Cobalt deposition after a potential step: limits and scaling

Model

Co²⁺ + 2e⁻ → Co (n = 2) proceeds at a planar electrode, x = 0, in a still, semi-infinite, dilute sulfate bath. We assume transport by diffusion alone, with constant coefficient D, and irreversible first-order deposition whose rate constant k is fixed after the step at t = 0. The model excludes nucleation, hydrogen evolution, double-layer charging and ohmic drop. Cathodic current and overpotential count as positive.

The Co²⁺ concentration C(x,t), with bulk value c, obeys

∂C/∂t = D ∂²C/∂x²,
C(x,0) = C(∞,t) = c,
D ∂C/∂x = kC at x = 0.

The current density is j = nFkC(0,t), where F is Faraday's constant.

Dimensional analysis

The problem is linear, so c scales the current without moving any crossover. From k and D we can form one length, D/k, and one time, τ = D/k². Hence

j = j_k f(λ), with j_k = nFkc and λ = √(t/τ) = k√(t/D).

With u = x/(2√(Dt)), substitution confirms the solution

C/c = erf(u) + exp(2uλ + λ²) erfc(u + λ).

Setting u = 0 and shifting the integration variable in erfc gives

f(λ) = exp(λ²) erfc(λ) = (2/√π) ∫₀^∞ exp(−s² − 2λs) ds.  (1)

The integral shows that f is decreasing and convex, with f(0) = 1.

Small λ: short time, small k or large D

Expanding exp(−2λs) in (1) gives

j = j_k [1 − 2λ/√π + λ² + O(λ³)].  (2)

The leading term is the kinetic current, proportional to k and independent of D. The first correction is linear in √t, so extrapolating j against √t to zero gives j_k in the limit of early sampling.

By (2), a line through readings at times t₁ and t₂ has the intercept j_k(1 − λ₁λ₂ + …). The relative deficit is thus √(t₁t₂)/τ to leading order, and convexity makes the intercept too low for any pair of times.

Large λ: long time, large k or small D

Substituting v = 2λs in (1) and expanding in 1/λ² gives

j = j_D ∫₀^∞ exp(−v − v²/(4λ²)) dv = j_D [1 − 1/(2λ²) + 3/(4λ⁴) + O(λ⁻⁶)],  (3)

where j_D = nFc√(D/(πt)) is the Cottrell current, proportional to √D and independent of k. Kinetics enters through the relative correction −D/(2k²t). The integral shows that j/j_D rises monotonically towards 1.

Crossover

The asymptotes j_k and j_D meet at λ = 1/√π, that is, at t* = τ/π or, for fixed t, at k = √(D/(πt)). There j is 0.584 times either asymptote. By (1) and (3), j is within 5 % of j_k for t < 0.00213 τ and within 5 % of j_D for t > 8.63 τ.

The plot below shows j/j_k from (1) against t/τ on logarithmic axes, together with the two asymptotes; in these variables one curve serves for all k, D and c. The current follows j_k at short times and j_D at long times, and stays below both throughout. Its relative shortfall from the lower asymptote is largest at t*, where the two cross.

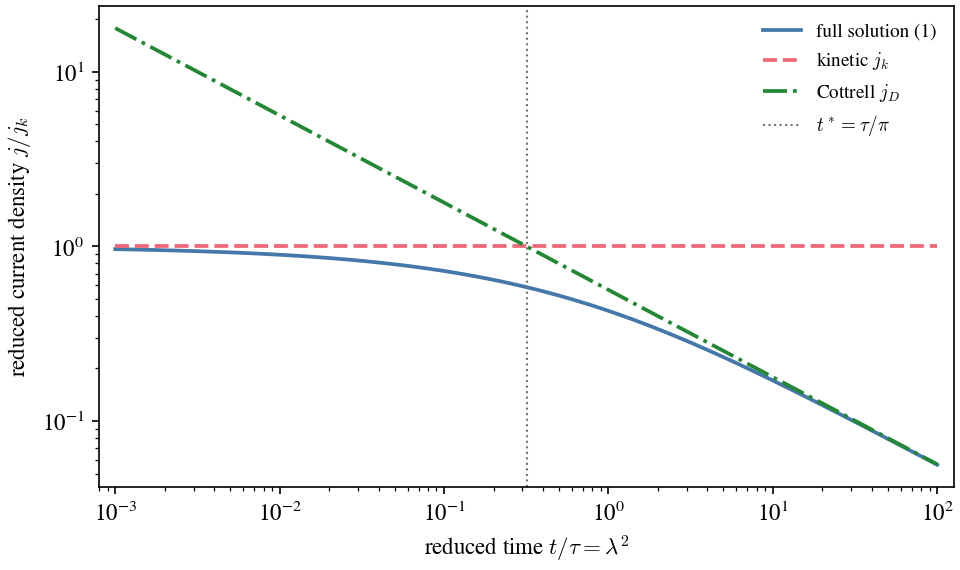

Assume the Tafel law k = k₀ exp(αFη/(RT)), with overpotential η, cathodic transfer coefficient α, gas constant R and temperature T. Then τ falls tenfold for each increase Δη = RT ln(10)/(2αF).

Numbers for a model cobalt bath

Take c = 10 mol/m³ and T = 298 K, with assumed values D = 7 × 10⁻⁶ cm²/s, k₀ = 4 × 10⁻⁵ cm/s and α = 0.5. Then Δη = 59.1 mV. The deficits below follow from (1) for readings at 10 ms and 40 ms.

η (mV) | k (cm/s) | j_k (mA/cm²) | t* (s) | intercept deficit (%)
150 | 7.42 × 10⁻⁴ | 1.43 | 4.05 | 0.15
200 | 0.00196 | 3.79 | 0.577 | 0.94
250 | 0.00520 | 10.0 | 0.0824 | 5.1

At 200 mV the model has τ = 1.81 s, and the mixed regime between the two 5 % limits runs from 3.86 ms to 15.6 s. Taking both readings ten times earlier keeps the deficit fixed when η is raised by Δη.